\section*{Stress tensor with augmentation charges}

In an ultrasoft pseudopotential calculation the electron density contains atom-centred augmentation charges, and the orbitals are normalised with an overlap operator $S$. Both change when the cell is strained. This page derives the resulting stress, Eqs.~(\ref{eq:total})--(\ref{eq:sQ}), and evaluates it for a model cell with the dimensions of PbTiO$_3$ clamped to SrTiO$_3$.

\subsection*{Premises and conventions}

We use Hartree atomic units. A homogeneous strain maps $\mathbf r$ to $(1+\varepsilon)\mathbf r$, where $\varepsilon$ is a symmetric matrix with Cartesian indices $\mu,\nu$. For a cell of volume $\Omega$ and energy $E$, the stress is the symmetric tensor
\begin{equation}
\sigma_{\mu\nu}=\frac{1}{\Omega}\left.\frac{dE}{d\varepsilon_{\mu\nu}}\right|_{\varepsilon=0},
\qquad\text{meaning}\qquad
\delta E=\Omega\sum_{\mu\nu}\sigma_{\mu\nu}\,\varepsilon_{\mu\nu}
\end{equation}
to first order. A positive diagonal component means that stretching the cell raises its energy. The result holds under the following premises.

\begin{enumerate}
\item The atoms keep their fractional coordinates. The $\mathbf k$ points keep their fractional coordinates and their weights.
\item The plane-wave basis is a fixed list of integer triples labelling reciprocal lattice vectors $\mathbf G$. The derivative is therefore taken at fixed basis, not at fixed cutoff energy. Densities and potentials are expanded on a second fixed list $\mathcal G$, which contains all differences of basis vectors and contains $-\mathbf G$ with every $\mathbf G$.
\item The occupations $f_m$ are fixed. The label $m$ stands for band and $\mathbf k$ point, and $f_m$ includes the spin factor and the $\mathbf k$-point weight.
\item The orbitals solve the self-consistent Kohn--Sham equations and are differentiable functions of the strain.
\item Exchange and correlation are treated in the spin-unpolarised local density approximation, with energy $u(n)$ per unit volume.
\item The pseudopotential data do not depend on strain. For each atom they are a spherical local potential $v$, real projectors $\beta_i$, a real symmetric matrix $D^0_{ij}$ and real augmentation functions $Q_{ij}=Q_{ji}$. The functions $\beta_i$ and $Q_{ij}$ are smooth and decay at least exponentially.
\end{enumerate}

Periodic functions are transformed with a volume factor, and atom-centred functions without one:
\begin{equation}
n(\mathbf G)=\frac1\Omega\int_\Omega n(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r,
\qquad
\tilde Q_{ij}(\mathbf G)=\int Q_{ij}(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r .
\end{equation}
The second integral runs over all space, and $\tilde\beta_i$ and $\tilde v$ are defined likewise. By premise 6, strain changes the argument of such a transform and leaves the function itself unchanged. In particular, $q_{ij}=\tilde Q_{ij}(0)$ is a constant. A sum over $ij$ runs over all atoms and over the pairs of projectors on each atom, and $\boldsymbol\tau$ in such a sum is the position of that atom.

\subsection*{Energy and Kohn--Sham equations}

With $\mathbf K=\mathbf k+\mathbf G$, an orbital is $\psi_m(\mathbf r)=\Omega^{-1/2}\sum_{\mathbf G}C_m(\mathbf G)e^{i\mathbf K\cdot\mathbf r}$. Its projections are
\begin{equation}\label{eq:P}
P_{im}=\langle\beta_i|\psi_m\rangle=\sum_{\mathbf G}p_i^*(\mathbf G)\,C_m(\mathbf G),
\qquad
p_i(\mathbf G)=\Omega^{-1/2}\,\tilde\beta_i(\mathbf K)\,e^{-i\mathbf K\cdot\boldsymbol\tau}.
\end{equation}
The overlap matrix is $S=1+\sum_{ij}p_i\,q_{ij}\,p_j^\dagger$, and the normalisation reads
\begin{equation}\label{eq:norm}
C_m^\dagger SC_m=\sum_{\mathbf G}|C_m(\mathbf G)|^2+\sum_{ij}q_{ij}P_{im}^*P_{jm}=1 .
\end{equation}
The full density $n$ is the smooth part $\sum_m f_m|\psi_m|^2$ plus the augmentation charges $\rho_{ij}Q_{ij}(\mathbf r-\boldsymbol\tau)$, repeated in every cell, where $\rho_{ij}=\sum_m f_mP_{im}^*P_{jm}$. We work with $N(\mathbf G)=\Omega\,n(\mathbf G)$:
\begin{equation}\label{eq:N}
N(\mathbf G)=\sum_m f_m\sum_{\mathbf G'}C_m^*(\mathbf G')\,C_m(\mathbf G'+\mathbf G)
+\sum_{ij}\rho_{ij}\,\tilde Q_{ij}(\mathbf G)\,e^{-i\mathbf G\cdot\boldsymbol\tau}.
\end{equation}
The energy per cell is
\begin{equation}\label{eq:E}
E=T+\sum_{ij}D^0_{ij}\rho_{ij}+E_{\rm loc}+E_{\rm H}+E_{\rm xc}+E_{\rm Ew},
\end{equation}
where, with $I$ labelling the atoms,
\begin{align}
T&=\frac12\sum_m f_m\sum_{\mathbf G}K^2|C_m(\mathbf G)|^2, &
E_{\rm loc}&=\frac1\Omega\sum_{\mathbf G}N(\mathbf G)\sum_I\tilde v_I(G)\,e^{i\mathbf G\cdot\boldsymbol\tau_I},\\
E_{\rm H}&=\frac{2\pi}{\Omega}\sum_{\mathbf G\ne0}\frac{|N(\mathbf G)|^2}{G^2}, &
E_{\rm xc}&=\int_\Omega u(n(\mathbf r))\,d^3r .
\end{align}
The cell is neutral, and $E_{\rm Ew}$ is the Ewald energy of the point ions in a uniform compensating background. It does not depend on the orbitals. For a potential with the tail $-Z_I/r$, the symbol $\tilde v_I(0)$ stands for the constant $\int(v_I+Z_I/r)\,d^3r$.

At fixed geometry, a change of the density gives
\begin{equation}\label{eq:dN}
\delta(E_{\rm loc}+E_{\rm H}+E_{\rm xc})=\sum_{\mathbf G}V_{\rm eff}^*(\mathbf G)\,\delta N(\mathbf G),
\end{equation}
with
\begin{equation}
V_{\rm eff}(\mathbf G)=\frac1\Omega\sum_I\tilde v_I(G)\,e^{-i\mathbf G\cdot\boldsymbol\tau_I}+\frac{4\pi n(\mathbf G)}{G^2}+V_{\rm xc}(\mathbf G).
\end{equation}
Here $V_{\rm xc}(\mathbf r)=u'(n(\mathbf r))$, and the middle term is omitted at $\mathbf G=0$. Differentiating Eq.~(\ref{eq:E}) with the help of Eqs.~(\ref{eq:P}), (\ref{eq:N}) and (\ref{eq:dN}) yields $\partial E/\partial C_m^*=f_mHC_m$, where
\begin{align}
H_{\mathbf G\mathbf G'}&=\tfrac12K^2\delta_{\mathbf G\mathbf G'}+V_{\rm eff}(\mathbf G-\mathbf G')+\sum_{ij}p_i(\mathbf G)\,D_{ij}\,p_j^*(\mathbf G'),\\
D_{ij}&=D^0_{ij}+\sum_{\mathbf G}V_{\rm eff}^*(\mathbf G)\,\tilde Q_{ij}(\mathbf G)\,e^{-i\mathbf G\cdot\boldsymbol\tau}.\label{eq:D}
\end{align}
We call $D_{ij}$ the screened coefficients. The Kohn--Sham equations of premise 4 are $HC_m=e_mSC_m$, with real eigenvalues $e_m$.

\subsection*{Step 1: remove the response of the orbitals}

Let $\partial_{\mu\nu}$ denote the strain derivative at fixed coefficients $C_m$, and let $\dot C_m=dC_m/d\varepsilon_{\mu\nu}$. The chain rule and the Kohn--Sham equations give
\begin{equation}
\frac{dE}{d\varepsilon_{\mu\nu}}
=\partial_{\mu\nu}E+\sum_m f_m\bigl(\dot C_m^\dagger HC_m+{\rm c.c.}\bigr)
=\partial_{\mu\nu}E+\sum_m f_me_m\bigl(\dot C_m^\dagger SC_m+{\rm c.c.}\bigr).
\end{equation}
Equation~(\ref{eq:norm}) holds at every strain, so its total derivative vanishes:
\begin{equation}
\dot C_m^\dagger SC_m+{\rm c.c.}=-\sum_{ij}q_{ij}\,\partial_{\mu\nu}(P_{im}^*P_{jm}).
\end{equation}
Substitution eliminates $\dot C_m$ and leaves
\begin{equation}\label{eq:HF}
\Omega\,\sigma_{\mu\nu}=\partial_{\mu\nu}E-\sum_m f_me_m\sum_{ij}q_{ij}\,\partial_{\mu\nu}(P_{im}^*P_{jm}).
\end{equation}
All remaining derivatives are taken at fixed coefficients.

\subsection*{Step 2: strain the geometry}

The volume becomes $\Omega\det(1+\varepsilon)$, so $\partial_{\mu\nu}\Omega=\Omega\,\delta_{\mu\nu}$. The scalar product of a wave vector with a lattice vector is fixed by premises 1 and 2. Hence $\mathbf K$ becomes $(1+\varepsilon)^{-1}\mathbf K$, which is $\mathbf K-\varepsilon\mathbf K$ to first order, and the phases $\mathbf K\cdot\boldsymbol\tau$ and $\mathbf G\cdot\boldsymbol\tau$ do not change.

A fixed function $F(\mathbf K)$ therefore changes by $-\sum_{\mu\nu}\varepsilon_{\mu\nu}K_\nu\,\partial F/\partial K_\mu$. Since $\varepsilon$ is symmetric, its strain derivative is the symmetric part of this coefficient,
\begin{equation}\label{eq:op}
\mathcal D_{\mu\nu}F=-\frac12\left(K_\nu\frac{\partial F}{\partial K_\mu}+K_\mu\frac{\partial F}{\partial K_\nu}\right).
\end{equation}
For a spherical function this is $-K_\mu K_\nu F'(K)/K$. In particular, $\mathcal D_{\mu\nu}(K^2/2)=-K_\mu K_\nu$ and $\mathcal D_{\mu\nu}G^{-2}=2G_\mu G_\nu/G^4$.

\subsection*{Step 3: strain the projections and the density}

In Eq.~(\ref{eq:P}) the strain acts on the factor $\Omega^{-1/2}$ and on the argument of $\tilde\beta_i$:
\begin{equation}\label{eq:dP}
\partial_{\mu\nu}P_{im}=-\frac12\delta_{\mu\nu}P_{im}
+\Omega^{-1/2}\sum_{\mathbf G}C_m(\mathbf G)\,e^{i\mathbf K\cdot\boldsymbol\tau}\,\mathcal D_{\mu\nu}\tilde\beta_i^*(\mathbf K).
\end{equation}
The product rule then gives $\partial_{\mu\nu}(P_{im}^*P_{jm})$, and $\partial_{\mu\nu}\rho_{ij}$ is the sum of these derivatives weighted with $f_m$.

The first term of Eq.~(\ref{eq:N}) is built from the coefficients and occupations, so it is constant. The second term changes through $\rho_{ij}$ and through the argument of $\tilde Q_{ij}$:
\begin{equation}\label{eq:dNs}
\partial_{\mu\nu}N(\mathbf G)=\sum_{ij}e^{-i\mathbf G\cdot\boldsymbol\tau}
\Bigl[\tilde Q_{ij}(\mathbf G)\,\partial_{\mu\nu}\rho_{ij}+\rho_{ij}\,\mathcal D_{\mu\nu}\tilde Q_{ij}(\mathbf G)\Bigr].
\end{equation}
We can thus split the derivative of $E_{\rm loc}+E_{\rm H}+E_{\rm xc}$ into a part at fixed $N(\mathbf G)$ and a part caused by Eq.~(\ref{eq:dNs}).

\subsection*{Step 4: the terms at fixed $N(\mathbf G)$}

The kinetic energy depends on strain through $K^2$. The local and Hartree energies each contain a factor $1/\Omega$, which gives a diagonal term, and a spherical function of $\mathbf G$, to which Eq.~(\ref{eq:op}) applies. Dividing each derivative by $\Omega$ gives
\begin{align}
\sigma^{\rm kin}_{\mu\nu}&=-\frac1\Omega\sum_m f_m\sum_{\mathbf G}|C_m(\mathbf G)|^2K_\mu K_\nu,\label{eq:kin}\\
\sigma^{\rm loc}_{\mu\nu}&=-\delta_{\mu\nu}\frac{E_{\rm loc}}{\Omega}
-\frac1\Omega\sum_{\mathbf G\ne0}n(\mathbf G)\sum_I e^{i\mathbf G\cdot\boldsymbol\tau_I}\,\tilde v_I'(G)\,\frac{G_\mu G_\nu}{G},\label{eq:loc}\\
\sigma^{\rm H}_{\mu\nu}&=-\delta_{\mu\nu}\frac{E_{\rm H}}{\Omega}
+4\pi\sum_{\mathbf G\ne0}|n(\mathbf G)|^2\,\frac{G_\mu G_\nu}{G^4}.
\end{align}
For exchange and correlation we use fractional coordinates $\mathbf s$. At fixed $N(\mathbf G)$ the function $N(\mathbf s)=\Omega\,n(\mathbf r)$ is fixed, and $E_{\rm xc}=\Omega\int u\bigl(N(\mathbf s)/\Omega\bigr)\,d^3s$. Applying $\Omega\,\partial/\partial\Omega$ replaces $u$ by $u-nu'$, so
\begin{equation}\label{eq:xc}
\sigma^{\rm xc}_{\mu\nu}=\frac{\delta_{\mu\nu}}{\Omega}\left(E_{\rm xc}-\int_\Omega n\,V_{\rm xc}\,d^3r\right).
\end{equation}
None of these steps used the division of $n$ into smooth and augmentation parts. Equations~(\ref{eq:loc})--(\ref{eq:xc}) therefore have the same form as without augmentation, with the full density inserted. The ionic term $\sigma^{\rm Ew}_{\mu\nu}=\Omega^{-1}\partial_{\mu\nu}E_{\rm Ew}$ contains no orbitals and is unaffected.

\subsection*{Step 5: collect the remaining terms}

Three contributions to Eq.~(\ref{eq:HF}) are left: the $D^0$ term of the energy, the change of $N(\mathbf G)$ inserted in Eq.~(\ref{eq:dN}), and the overlap term. Their sum is
\begin{equation}
\sum_{ij}D^0_{ij}\,\partial_{\mu\nu}\rho_{ij}
+\sum_{\mathbf G}V_{\rm eff}^*(\mathbf G)\,\partial_{\mu\nu}N(\mathbf G)
-\sum_m f_me_m\sum_{ij}q_{ij}\,\partial_{\mu\nu}(P_{im}^*P_{jm}).
\end{equation}
Insert Eq.~(\ref{eq:dNs}). By Eq.~(\ref{eq:D}), its first term contributes $\sum_{ij}(D_{ij}-D^0_{ij})\,\partial_{\mu\nu}\rho_{ij}$, which turns $D^0_{ij}$ into $D_{ij}$. Its second term remains as a separate contribution. The result is
\begin{equation}\label{eq:total}
\sigma=\sigma^{\rm kin}+\sigma^{\rm loc}+\sigma^{\rm H}+\sigma^{\rm xc}+\sigma^{\rm Ew}+\sigma^{\rm proj}+\sigma^{Q},
\end{equation}
with
\begin{equation}\label{eq:sP}
\sigma^{\rm proj}_{\mu\nu}=\frac1\Omega\sum_m f_m\sum_{ij}\bigl(D_{ij}-e_mq_{ij}\bigr)\,\partial_{\mu\nu}(P_{im}^*P_{jm})
\end{equation}
and
\begin{equation}\label{eq:sQ}
\sigma^{Q}_{\mu\nu}=-\frac{1}{2\Omega}\sum_{ij}\rho_{ij}\sum_{\mathbf G}V_{\rm eff}^*(\mathbf G)\,e^{-i\mathbf G\cdot\boldsymbol\tau}
\left(G_\nu\frac{\partial\tilde Q_{ij}}{\partial G_\mu}+G_\mu\frac{\partial\tilde Q_{ij}}{\partial G_\nu}\right).
\end{equation}
Equation~(\ref{eq:sQ}) has no separate volume term proportional to $\delta_{\mu\nu}$. The factor $1/\Omega$ in the augmentation part of $n(\mathbf G)$ was already differentiated in Step 4.

\subsection*{Consequences}

\paragraph{Norm-conserving limit.} For $Q_{ij}=0$ we have $q_{ij}=0$, $D_{ij}=D^0_{ij}$ and $\sigma^Q=0$. Equation~(\ref{eq:sP}) then reduces to the derivative of the nonlocal energy $\sum_{ij}D^0_{ij}\rho_{ij}$, divided by $\Omega$.

\paragraph{Zero of the potential.} Adding a constant $V_0$ to $V_{\rm eff}$ adds $V_0q_{ij}$ to $D_{ij}$, hence $V_0S$ to $H$ and $V_0$ to every eigenvalue. The combination $D_{ij}-e_mq_{ij}$ is unchanged. So is $\sigma^Q$, because its $\mathbf G=0$ term vanishes. Both terms are thus independent of the zero of the potential, provided $D_{ij}$ and $e_m$ refer to the same zero.

\paragraph{Real-space form.} Integration by parts shows that $-G_\nu\,\partial\tilde Q_{ij}/\partial G_\mu$ is the transform of $\partial(r_\mu Q_{ij})/\partial r_\nu$. Let $V_{\rm eff}(\mathbf r)$ be the Fourier series on $\mathcal G$. Summing over $\mathbf G$ and integrating by parts once more gives
\begin{equation}
\sigma^Q_{\mu\nu}=-\frac1{2\Omega}\sum_{ij}\rho_{ij}\int Q_{ij}(\mathbf r)
\left(r_\mu\frac{\partial}{\partial r_\nu}+r_\nu\frac{\partial}{\partial r_\mu}\right)V_{\rm eff}(\boldsymbol\tau+\mathbf r)\,d^3r .
\end{equation}
This is the virial, about each atom, of the force that $V_{\rm eff}$ exerts on the augmentation charge. Step 4 deforms the whole density with the cell, and $\sigma^Q$ restores the rigid shape of the functions $Q_{ij}$.

\subsection*{Illustration: a PbTiO$_3$ cell clamped to SrTiO$_3$}

Compiled lattice constants of tetragonal PbTiO$_3$ at 300~K are $a_{\rm P}=3.904$~\AA{} and $c=4.152$~\AA{} (Wikipedia). For cubic SrTiO$_3$ at room temperature the compiled value is $a_{\rm S}=3.905$~\AA{} (Zhang 2017). A coherent (001) film takes the in-plane constant of the substrate, so these values give
\begin{equation}
\varepsilon_{xx}=\varepsilon_{yy}=\eta=\frac{a_{\rm S}-a_{\rm P}}{a_{\rm P}}=0.026\,\% .
\end{equation}
We assume that $c$ keeps its bulk value, and evaluate the stress in the clamped cell $a_{\rm S}\times a_{\rm S}\times c$.

The two crystals supply the cell dimensions. The contents of the cell are an assumed model, and the stresses below are the model's. It has one site at the origin, with one projector and Gaussian data:
\begin{equation}
\tilde v=-v_0(2\pi r_v^2)^{3/2}e^{-G^2r_v^2/2},\qquad
\tilde\beta=(4\pi r_\beta^2)^{3/4}e^{-K^2r_\beta^2/2},\qquad
\tilde Q=q\,e^{-G^2r_Q^2/2}.
\end{equation}
The assumed parameters are $v_0=1.0$ and $D^0=-0.2$ hartree, $q=0.5$, and the radii $r_v=1.5$, $r_\beta=1.0$ and $r_Q=0.8$ bohr. The assumed basis consists of the 27 plane waves at $\mathbf k=0$ whose integer indices lie between $-1$ and $1$. The indices of $\mathcal G$ lie between $-4$ and $4$. Only the lowest state that is even in $x$, $y$ and $z$ is occupied, with the assumed occupation $f_1=2$. The model has no Hartree, exchange-correlation or Ewald energy, so $V_{\rm eff}$ is the local potential and $E=f_1e_1$.

Solving $HC=eSC$ gives $e_1=-0.443$ hartree, with $D=-0.544$ hartree. The augmentation charge holds $\rho q=0.512$ of the $2$ electrons. For each Gaussian, $\mathcal D_{xx}$ multiplies the function by $K_x^2$ times its squared radius, so Eq.~(\ref{eq:sQ}) becomes
\begin{equation}
\sigma^Q_{xx}=\frac{\rho\,r_Q^2}{\Omega}\sum_{\mathbf G}V_{\rm eff}(\mathbf G)\,\tilde Q(\mathbf G)\,G_x^2 ,
\end{equation}
and likewise for $zz$. It is negative, because $V_{\rm eff}(\mathbf G)<0$ while $\rho$ and $\tilde Q$ are positive.

The table lists the terms from Eqs.~(\ref{eq:kin}), (\ref{eq:loc}), (\ref{eq:sP}) and (\ref{eq:sQ}); tetragonal symmetry gives $\sigma_{yy}=\sigma_{xx}$. The last row comes from central differences of $E$ with strain steps of $\pm0.0001$, the eigenvalue problem being solved anew in each strained cell.

\begin{center}
\begin{tabular}{lrr}
\hline
Term & $\sigma_{xx}$ (GPa) & $\sigma_{zz}$ (GPa)\\
\hline
Kinetic & $-18.237$ & $-18.330$\\
Local, with the full density & $24.731$ & $25.080$\\
Projector, part with $D^0$ & $6.561$ & $6.884$\\
Projector, part with $D-D^0$ & $11.272$ & $11.826$\\
Projector, part with $-e_1q$ & $-7.268$ & $-7.625$\\
Augmentation term $\sigma^Q$ & $-5.352$ & $-5.363$\\
\hline
Sum & $11.708$ & $12.472$\\
Finite difference of $E$ & $11.708$ & $12.472$\\
\hline
\end{tabular}
\end{center}

The sum agrees with the finite difference in both directions. To first order in $\eta$, clamping the model cell changes its energy by $2\eta\,\Omega\,\sigma_{xx}=2.37$~meV, and direct subtraction gives $E(a_{\rm S})-E(a_{\rm P})=2.37$~meV. With $\sigma^Q$ left out of the stress, the first-order value would be $3.45$~meV.

The stress $\sigma_{xx}$ of the clamped model cell is plotted against $q$, with the other parameters fixed and the eigenvalue problem solved anew at each $q$. The sum of all terms lies on the finite difference of $E$ throughout, whereas leaving out $\sigma^Q$ or the $-e_1q$ part of the projector term overestimates the stress, at $q=0.5$ by $5.35$ and $7.27$~GPa respectively. All curves meet in the norm-conserving limit $q=0$.

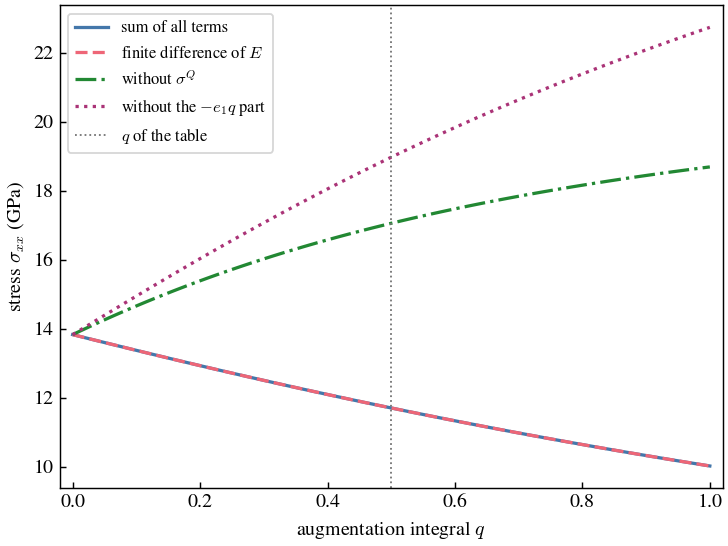

